# Coalescence stress of adhering hemispherical islands

## Result

A square array of equal, just-touching hemispheres of radius $R$ adheres at its contacts. The islands slide freely on the substrate, and their centres stay a distance $2R$ apart. The array then carries, along each of its two axes, the tensile force per width

$$f=\frac{\pi w}{6}\tag{1}$$

and the tensile stress, averaged over the volume of the solid,

$$\bar\sigma=\frac{w}{R},\qquad w=2\gamma_s-\gamma_b .\tag{2}$$

Here $\gamma_s$ is the energy per area of a free island surface, $\gamma_b$ is the energy per area of the boundary formed between two islands, and $w>0$ is the work of adhesion. Neither result contains an elastic modulus. The two are linked by $f=\bar\sigma\,\bar h$, where $\bar h=\pi R/6$ is the mean film thickness, that is, the solid volume per substrate area.

## Premises and conventions

- The axes $x$ and $y$ run along the rows of the array, and $z$ is normal to the substrate. The origin is the centre of an island's base. Tensile stress is positive.
- The substrate is rigid and flat. It exerts no shear on the islands and holds their bases in the plane $z=0$.
- The period is held at $2R$. Equal pulls from opposite neighbours leave each centre at rest.
- The islands are linear elastic and isotropic, with Young's modulus $E$ and Poisson's ratio $\nu$. Surface stress and changes in the energy of the island–substrate interface are left out of the model.
- Each contact follows the Johnson–Kendall–Roberts (JKR) theory: the contact radius $a$ is small compared with $R$, adhesion acts inside the contact area alone, and the contacts of one island do not influence each other.
- Volumes and cross-sections are those of the undeformed hemisphere.

For two equal spheres, the effective radius $R^*$ and the contact modulus $E^*$ are

$$R^*=\frac R2,\qquad E^*=\frac{E}{2(1-\nu^2)} .$$

**Setting.** Aluminium islands of radius $R=$ 50 nm are deposited warm. The model assumes $\gamma_s=$ 1.0 J/m² and $\gamma_b=$ 0.4 J/m², which gives $w=$ 1.60 J/m². The stresses below rest on these assumed energies and are results of the model.

## A wrong attempt

**This attempt is wrong, and its final stress is false.** The contact force it starts from is correct and is proved further below.

1. Two full spheres whose centres are held at the just-touching distance pull on each other with the force $T_s=\tfrac43\pi wR^*=\tfrac23\pi wR$.
2. A hemisphere has half of the contact, so it transmits $T_h=\tfrac13\pi wR$.
3. One such contact serves a strip of width $2R$. The force per width is $f=T_h/(2R)=\pi w/6$.
4. The film reaches up to the tops of the islands, so its thickness is $R$.
5. The volume-average stress is therefore

$$\sigma_{\text{wrong}}=\frac fR=\frac{\pi w}{6R}.$$

In the setting this gives 16.8 MPa.

## The symptom

The false stress has the right dimensions, the right sign and the right dependence on $w$ and $R$, so a check of dimensions or of scaling passes it. A check on the balance of forces does not.

Cut an island by a plane at constant $x$, with $-R<x<R$, and consider the piece between this cut and the contact plane $x=R$. The forces along $x$ on this piece are as follows:

- The curved free surface carries no traction.
- The base carries no shear.
- The contacts at $y=\pm R$ lie in mirror planes of the array, so they carry no shear either.
- The contact at $x=R$ pulls with $T_h$.

Equilibrium then requires the cut to transmit $T_h$, whatever its position:

$$\int\sigma_{xx}\,dy\,dz=T_h=\frac{\pi wR}{3}.\tag{3}$$

The cut surface is a half-disc of radius $\sqrt{R^2-x^2}$, with area

$$A(x)=\frac{\pi}{2}\,(R^2-x^2).$$

The mean stress on the cut is thus

$$s(x)=\frac{T_h}{A(x)}=\frac{2wR}{3(R^2-x^2)}\;\ge\;\frac{2w}{3R},\tag{4}$$

with equality at the widest section, $x=0$. For the setting, the section means are:

| Position of the cut, $x/R$ | Mean stress on the cut (MPa) |
|---|---|
| 0 | 21.3 |
| 0.25 | 22.8 |
| 0.5 | 28.4 |
| 0.75 | 48.8 |

The average over the volume is the average of $s(x)$ with the positive weight $A(x)$. It cannot be smaller than the smallest $s(x)$. The attempt's 16.8 MPa lies below the minimum of 21.3 MPa, so it cannot be the volume average of any stress field that satisfies (3).

The contradiction does not depend on the chosen numbers. In units of $w/R$ the false stress is $\pi/6$ and the minimum is $2/3$, and $\pi/6<2/3$ because $\pi<4$.

## The faulty line

The fault is in line 4, "its thickness is $R$". The lines before it stand.

The height $R$ is reached at one point of each island. A layer of thickness $R$ over the cell of area $4R^2$ would have the volume $4R^3$, while the hemisphere in that cell has the volume $\tfrac23\pi R^3$. Division by the peak height therefore averages the stress over a box that includes the empty space between and above the islands, where the stress is zero. The share of the box that is solid is

$$\frac{\tfrac23\pi R^3}{4R^3}=\frac{\pi}{6},$$

and this is the factor by which the false stress falls short of $w/R$.

Line 4 must read: the thickness that turns a force per width into a volume-average stress is the solid volume per substrate area, $\bar h=\pi R/6$.

## Mended derivation

### Step 1: from hemispheres to spheres

The base of each island stays in the plane $z=0$ and carries no shear. These are the conditions on a mirror plane. An island together with its mirror image below the substrate surface is therefore a full sphere, and the contact between two islands is the upper half of the contact between two spheres. The hemispheres transmit half of the force $T_s$ between the spheres.

### Step 2: elastic energy at fixed centres

Let $\delta$ be the approach of the two sphere centres, counted from first touch, and let $P$ be the compressive force. Two classical results for frictionless elastic contact are used.

- Hertz contact without adhesion: $\delta=a^2/R^*$ and $P=\dfrac{4E^*a^3}{3R^*}$. Eliminating $a$ gives $P=\tfrac43E^*\sqrt{R^*}\,\delta^{3/2}$.
- A contact whose radius $a$ is held constant has the stiffness $dP/d\delta=2E^*a$.

The state with contact radius $a$ and $\delta=0$ is reached in two stages. First, the spheres are pressed together without adhesion until the contact radius is $a$. The work done is

$$\int_0^{a^2/R^*}\tfrac43E^*\sqrt{R^*}\,\delta^{3/2}\,d\delta=\frac{8E^*a^5}{15R^{*2}} .$$

Second, the contact radius is held at $a$ and the centres are drawn back to $\delta=0$. During this stage

$$P(\delta)=\frac{4E^*a^3}{3R^*}+2E^*a\left(\delta-\frac{a^2}{R^*}\right),\tag{5}$$

and the work done is

$$\int_{a^2/R^*}^{0}P(\delta)\,d\delta=-\frac{E^*a^5}{3R^{*2}} .$$

The sum of both stages is the stored elastic energy at $\delta=0$:

$$U(a)=\frac{E^*a^5}{5R^{*2}} .$$

### Step 3: the contact radius

A contact of area $\pi a^2$ replaces two free surfaces by one boundary and so lowers the surface energy by $\pi a^2w$. With the centres held, no external work is done, and the total energy is

$$\Pi(a)=\frac{E^*a^5}{5R^{*2}}-\pi wa^2 .$$

Its derivative is

$$\frac{d\Pi}{da}=\frac{E^*a^4}{R^{*2}}-2\pi wa ,$$

which vanishes for $a>0$ at

$$a^3=\frac{2\pi wR^{*2}}{E^*}=\frac{\pi wR^2}{2E^*} .\tag{6}$$

The second derivative at this radius is $8\pi w-2\pi w=6\pi w>0$, so the energy has a minimum there. For smaller $a>0$ the first derivative is negative. A contact that starts from a point therefore grows to the radius (6) with a steady loss of energy.

### Step 4: the force

At $\delta=0$, equation (5) gives

$$P(0)=\frac{4E^*a^3}{3R^*}-\frac{2E^*a^3}{R^*}=-\frac{2E^*a^3}{3R^*} .$$

The negative sign means tension. Insertion of (6) removes the modulus:

$$T_s=\frac{2E^*}{3R^*}\cdot\frac{2\pi wR^{*2}}{E^*}=\frac43\pi wR^*=\frac23\pi wR .$$

The cancellation has a simple cause. At $\delta=0$ the force is proportional to $E^*a^3$, and the energy minimum fixes this same product through $w$ and $R^*$. A stiffer island has a smaller contact that transmits the same force.

By Step 1, two hemispheres transmit $T_h=\tfrac12T_s=\tfrac13\pi wR$. Each contact serves the width $2R$, so

$$f=\frac{T_h}{2R}=\frac{\pi w}{6},$$

which is (1).

### Step 5: the mean thickness

At distance $r$ from its axis, a hemisphere has the height $\sqrt{R^2-r^2}$. The solid volume per cell area is

$$\bar h=\frac{1}{4R^2}\int_0^R2\pi r\sqrt{R^2-r^2}\,dr=\frac{1}{4R^2}\cdot\frac{2\pi R^3}{3}=\frac{\pi R}{6} .$$

### Step 6: the volume average

Every cut at constant $x$ transmits $T_h$, by (3). Integration over the length $2R$ of the island gives $\int\sigma_{xx}\,dV=2RT_h$. With the island volume $V=4R^2\bar h$,

$$\bar\sigma=\frac1V\int\sigma_{xx}\,dV=\frac{2RT_h}{4R^2\bar h}=\frac{f}{\bar h}=\frac{\pi w/6}{\pi R/6}=\frac wR ,$$

which is (2). This line also proves that $\bar h$ is the correct divisor: it comes from the volume over which the stress is averaged. The array looks the same along $x$ and $y$, so the average of $\sigma_{yy}$ has the same value. $\blacksquare$

The mended value passes the test that the false one failed. It exceeds the minimum section mean $2w/(3R)$ in (4), and it equals the section mean at $x=\pm R/\sqrt3$.

The false average lies below the section mean $s(x)$ at every cut, whereas the correct average $w/R$ lies above it near the centre of the island and below it towards the contacts. The plot shows all three stresses against the position of the cut for the setting, with $R=$ 50 nm and $w=$ 1.60 J/m² held fixed.

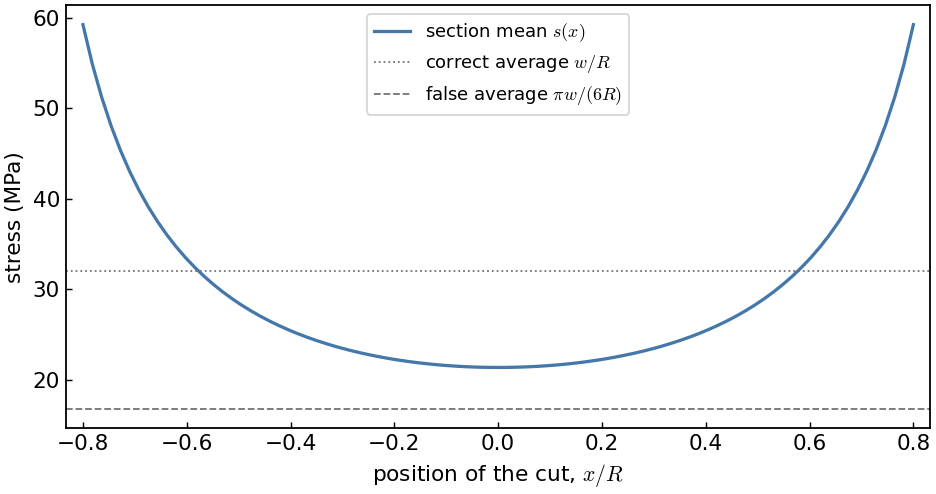

## Size of the error in the setting

| Quantity | Expression | Value |
|---|---|---|
| Force per width | $\pi w/6$ | 0.838 N/m |
| Peak height | $R$ | 50 nm |
| Mean thickness | $\pi R/6$ | 26.2 nm |
| False stress | $\pi w/(6R)$ | 16.8 MPa |
| Correct stress in the model | $w/R$ | 32 MPa |
| Shortfall | $(1-\pi/6)\,w/R$ | 15.2 MPa |

The slip loses 47.6 % of the stress. This fraction equals $1-\pi/6$ and is the same for every $w$ and $R$ under the stated premises.

The slip also spoils the reverse calculation. If the correct stress of 32 MPa is put into the false relation $R=\pi w/(6\sigma)$ with the same $w$, the island radius comes out as 26.2 nm instead of 50 nm. If $R$ is known and $w$ is sought, the false relation $w=6R\sigma/\pi$ gives 3.06 J/m² instead of 1.60 J/m².

**Contact radius.** The modulus cancels from the stress but not from the contact radius, so it is needed to check that $a$ is small compared with $R$. The compiled room-temperature constants of aluminium are $C_{11}=$ 106.75 GPa, $C_{12}=$ 60.41 GPa and $C_{44}=$ 28.34 GPa (Blaschke). The model uses them unchanged for the warm islands and forms the isotropic Voigt averages

$$\kappa=\frac{C_{11}+2C_{12}}{3},\qquad G=\frac{C_{11}-C_{12}+3C_{44}}{5},$$

$$E=\frac{9\kappa G}{3\kappa+G},\qquad \nu=\frac{3\kappa-2G}{2(3\kappa+G)} .$$

These give $E^*=$ 40.1 GPa, and (6) gives $a=$ 5.39 nm, which is less than one fifth of $R$. If $E^*$ is doubled, $a$ falls to 4.28 nm, while the stress stays at 32 MPa.